# Apparent heat of solution of O₂ in silica cages

## Statement

Let O₂ gas at partial pressure $p$ be in equilibrium with molecules in equal, independent cages of thermal oxide. The number density of cages is $N_s$, and a cage holds at most one molecule. $C$ is the number density of dissolved molecules. The energy $E_s$ is that of a molecule at rest at the minimum of the cage potential, minus that of a molecule at rest in the gas. Energies are per molecule, and a positive heat is taken up on dissolution.

For an ideal gas, few occupied cages and classical motion in the cage, the Henry constant has the form

$$\frac{C}{p}\propto T^{\,n}\,e^{-E_s/kT},\qquad E_{\rm app}\equiv-k\,\frac{d\ln(C/p)}{d(1/T)}=E_s+n\,kT .$$

- Three harmonic vibrations of the centre of mass and free rotation give $n=1/2$.
- Three harmonic vibrations of the centre of mass and two harmonic librations give $n=3/2$.

Suppose $C$ is measured at temperatures $T_i$ and one pressure, and a straight line is fitted with equal weights to $\ln C_i$ against $x_i=1/T_i$. Its slope, multiplied by $-k$, is

$$\bar E_{\rm app}=E_s+n\,kT_*,\qquad T_*=-\frac{\sum_i(x_i-\bar x)\ln(T_i/T_r)}{S},\qquad S=\sum_i(x_i-\bar x)^2, \tag{1}$$

when the data follow the model. Here $\bar x$ is the mean of the $x_i$, and $T_r$ is any fixed reference temperature. $T_*$ lies between the lowest and the highest temperature of the series. With data that contain errors, the same relation defines the least-squares estimate of $E_s$ for a given $n$.

## Proof

**Gas.** Let $q_{\rm int}$ be the partition function of rotation, bond stretch and electronic state. With the thermal wavelength $\lambda=h/\sqrt{2\pi mkT}$, the ideal gas has

$$e^{\mu/kT}=\frac{p\lambda^3}{kT\,q_{\rm int}} .$$

**Cage with free rotation.** A classical vibration of angular frequency $\omega_j$ has the partition function $kT/\hbar\omega_j$. Let $\varepsilon=\hbar(\omega_1\omega_2\omega_3)^{1/3}$ be the geometric mean of the three quanta. Rotation, stretch and electronic state are taken to be the same as in the gas, so $q_{\rm int}$ cancels. The ratio of the probabilities of an occupied and an empty cage is

$$\zeta=\frac{p\lambda^3}{kT}\left(\frac{kT}{\varepsilon}\right)^3e^{-E_s/kT}.$$

The occupied fraction is $\zeta/(1+\zeta)$. For $\zeta\ll1$ it becomes $\zeta$, hence

$$C=N_s\,p\,\lambda^3\,\frac{(kT)^2}{\varepsilon^3}\,e^{-E_s/kT}. \tag{2}$$

Since $\lambda^3\propto T^{-3/2}$, the power of $T$ is $2-3/2=1/2$.

**Cage with librations.** Let $J$ be the moment of inertia. The classical rotor in the gas, with symmetry number 2, has the partition function $JkT/\hbar^2$. In the cage the axis librates about one line with two equal quanta $\eta$. The two opposite orientations along this line cancel the symmetry number, which leaves $(kT/\eta)^2$. Equation (2) is therefore multiplied by

$$\frac{(kT/\eta)^2}{JkT/\hbar^2}=\frac{\hbar^2kT}{J\eta^2},$$

which raises the power of $T$ from $1/2$ to $3/2$.

**Slope.** In both cases $\ln(C/p)=\text{const}+n\ln T-E_s/kT$. Because $d\ln T/d(1/T)=-T$, the local heat is $E_s+nkT$.

For the fitted line, the slope of a sum is the sum of the slopes. The term $-E_s x/k$ contributes $-E_s/k$, and $n\ln(T/T_r)$ contributes $-nT_*$. Multiplication by $-k$ gives (1).

The slope of $\ln T$ against $x$ is a mean of the slopes between pairs of points, with weights $(x_i-x_j)^2$. By the mean value theorem each of these equals $-T$ at a temperature between the two points. Hence $T_*$ lies within the range of the series. $\square$

## Inverse problem

The following concentrations were made for this exercise and rounded as data are. They represent O₂ dissolved in thermal oxide between 1073.15 and 1473.15 K, at an O₂ pressure of 100000 Pa.

| $T_i$ (K) | $C_i$ (cm⁻³) |
|---|---|
| 1073.15 | 6.8 × 10¹⁶ |
| 1173.15 | 6.1 × 10¹⁶ |
| 1273.15 | 5.3 × 10¹⁶ |
| 1373.15 | 4.8 × 10¹⁶ |
| 1473.15 | 4.5 × 10¹⁶ |

The errors of $\ln C_i$ are independent, with mean zero and standard deviation $\sigma=$ 0.02, rounding included. The temperatures and the pressure carry no error. The molecular mass is 32 amu, and the cage density is assumed to be $N_s=$ 1 × 10²¹ cm⁻³.

Find $E_s$ for each rotational state, and $\varepsilon$ for free rotation. Derive their standard errors, and decide whether the data distinguish the two states.

## Solution

### Energy

The straight-line fit gives $\bar E_{\rm app}=$ -0.146 eV, and the temperatures give $T_*=$ 1250 K. Equation (1) then yields

| Rotational state | $n$ | $E_s$ (eV) |
|---|---|---|
| free rotation | 1/2 | -0.200 |
| two librations | 3/2 | -0.307 |

The two energies differ by $kT_*=$ 0.108 eV. The negative signs mean that the minimum of the cage potential lies below the energy of the resting gas molecule in both readings.

### Vibrational quantum

For free rotation, set $T_r=$ 1273.15 K and write (2) as

$$C=B\left(\frac{T}{T_r}\right)^{1/2}e^{-E_s/kT},\qquad B=N_s\,p\,\lambda_r^3\,\frac{(kT_r)^2}{\varepsilon^3},$$

where $\lambda_r$ is the thermal wavelength at $T_r$. With concentrations in the logarithms divided by 1 cm⁻³, define

$$z_i=\ln C_i-\tfrac12\ln(T_i/T_r).$$

The line through the $z_i$ has slope $b=-E_s/k$ and intercept $\ln B=\bar z-b\bar x$. This gives $B=$ 8.64 × 10¹⁵ cm⁻³ and

$$\varepsilon=\left[\frac{N_s\,p\,\lambda_r^3\,(kT_r)^2}{B}\right]^{1/3},$$

that is, $\varepsilon=$ 8.25 meV. This value belongs to the model with the assumed $N_s$.

For librations, the prefactor contains the product $\varepsilon^3J\eta^2$. The solubility data therefore do not determine $\varepsilon$ and $\eta$ separately.

### How the errors carry through

The slope is a linear function of the data:

$$b=\sum_i w_i z_i,\qquad w_i=\frac{x_i-\bar x}{S},\qquad \sum_iw_i=0,\qquad \sum_iw_i^2=\frac1S .$$

For independent errors of equal variance,

$$\sigma_E=\frac{k\sigma}{\sqrt S}.$$

The term $nkT_*$ depends on the temperatures alone, so this error is the same for both rotational states. It amounts to 8.6 meV. Taking $\bar E_{\rm app}$ itself for $E_s$ would, for free rotation, cause a shift of $kT_*/2$, which is 6.3 standard errors.

Since $\sum_i w_i=0$, the errors of $\bar z$ and $b$ are uncorrelated. With $N=5$ points,

$$\sigma_{\ln B}=\sigma\sqrt{\frac1N+\frac{\bar x^2}{S}},\qquad \sigma_{\ln\varepsilon}=\frac{\sigma_{\ln B}}3 .$$

The second relation follows from $\varepsilon\propto B^{-1/3}$. It gives $\sigma_{\ln\varepsilon}=$ 0.027, and to first order an error of 0.22 meV in $\varepsilon$.

The errors of $E_s$ and $\ln\varepsilon$ are correlated. The covariance of $\ln B$ and $b$ is $-\bar x\sigma^2/S$, while $E_s=-kb$ and $\ln\varepsilon=\text{const}-\tfrac13\ln B$. Therefore

$$\rho=-\frac{\bar x/\sqrt S}{\sqrt{1/N+\bar x^2/S}},$$

which equals -0.994. An estimate of $E_s$ that is too high goes with an estimate of $\varepsilon$ that is too low: the softer cage offsets the weaker binding.

A common calibration factor $1+c$ on all $C_i$ leaves $E_s$ unchanged and multiplies $\varepsilon$ by $(1+c)^{-1/3}$. A factor $1+a$ on the assumed $N_s$ also leaves $E_s$ unchanged and multiplies $\varepsilon$ by $(1+a)^{1/3}$.

### Can the data identify the rotational state?

Let $n$ be a third fit parameter. Write $\ell_i=\ln(T_i/T_r)$, with mean $\bar\ell$, and remove from it its own straight-line fit:

$$r_i=\ell_i-\bar\ell+T_*(x_i-\bar x).$$

By construction $\sum r_i=0$ and $\sum r_ix_i=0$, hence $\sum r_i\ell_i=\sum r_i^2$. Multiplying the model for $\ln C_i$ by $r_i$ and summing removes the intercept and $E_s$:

$$\hat n=\frac{\sum_i r_i\ln C_i}{\sum_i r_i^2},\qquad \sigma_n=\frac{\sigma}{\sqrt{\sum_i r_i^2}} .$$

The data give $\hat n=$ 0.05 with $\sigma_n=$ 1.71. Both $1/2$ and $3/2$ lie within one standard error, so the data do not identify the rotational state. The two exponents differ by 1. For this difference to equal two standard errors at the same five temperatures, $\sigma$ would have to be $\tfrac12\sqrt{\sum r_i^2}=$ 0.0059.

The two fitted curves nearly coincide over the measured temperatures and separate only when extrapolated to lower ones, where the curve for librations lies higher. They show $C(T)$ for free rotation and for two librations at a fixed O₂ pressure of 100000 Pa, each with its own fitted $E_s$ and prefactor, together with the five concentrations of the exercise.

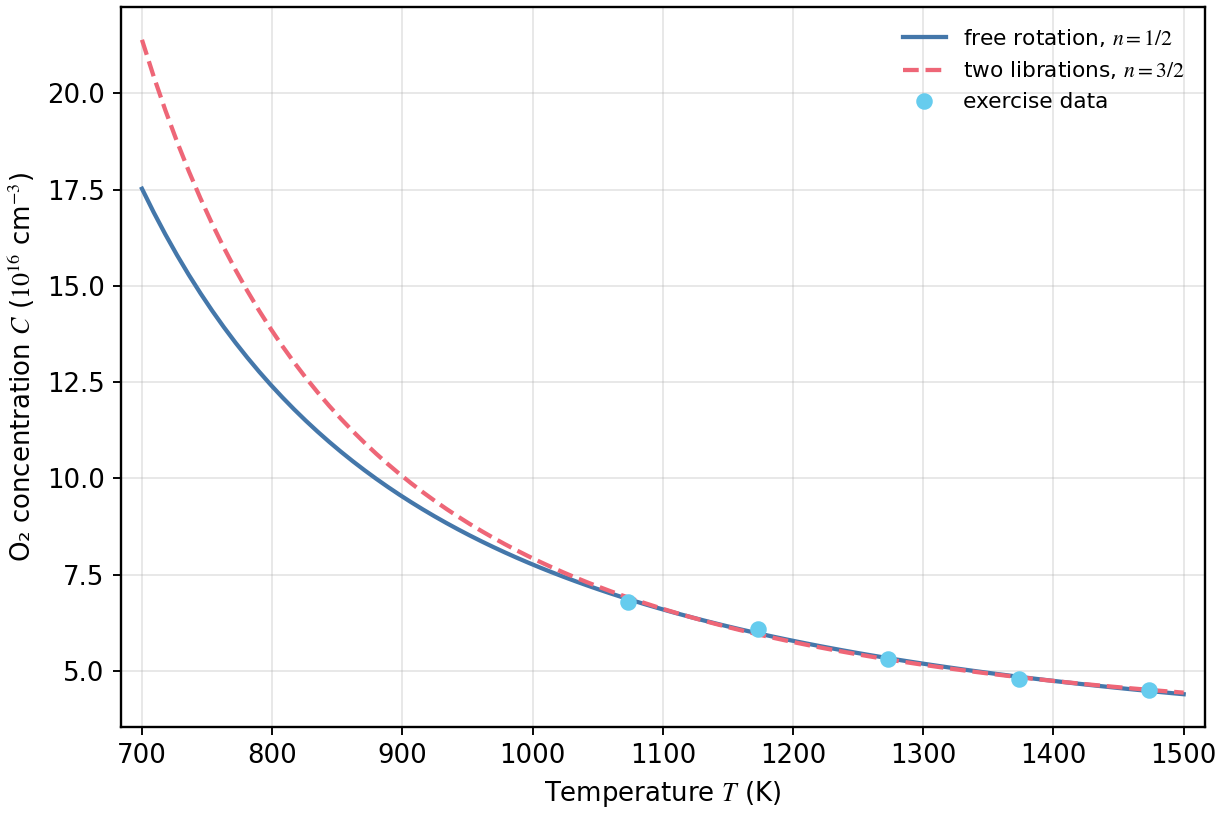

### Consistency of the inferred model

For free rotation, the deviations $d_i=\ln C_i-\ln C_{\rm fit}(T_i)$ are, in order of rising temperature, -0.010, 0.021, -0.006, -0.010 and 0.005. Their sum of squares divided by $\sigma^2$ is 1.7. This is below $5-2=3$, the expected value for five independent errors and two fitted parameters.

The largest occupied fraction is $C/N_s=$ 6.8 × 10⁻⁵. Replacing $\zeta/(1+\zeta)$ by $\zeta$ changes the concentration by this relative amount at most.

The classical premise can be tested with the inferred quantum. For three equal quanta, the quantum mean energy exceeds the classical value $3kT$ by

$$\Delta=3\left[\frac{\varepsilon}{2}\coth\frac{\varepsilon}{2kT}-kT\right].$$

At $T_*$ this is 0.16 meV, less than one tenth of $\sigma_E$.

## Result

Under the stated premises, the inferred parameters and their standard errors are:

- **Free rotation:** $E_s=$ -0.200 ± 0.009 eV and $\varepsilon=$ 8.3 ± 0.2 meV.
- **Two librations:** $E_s=$ -0.307 ± 0.009 eV.

The choice between these two results requires information beyond the five concentrations.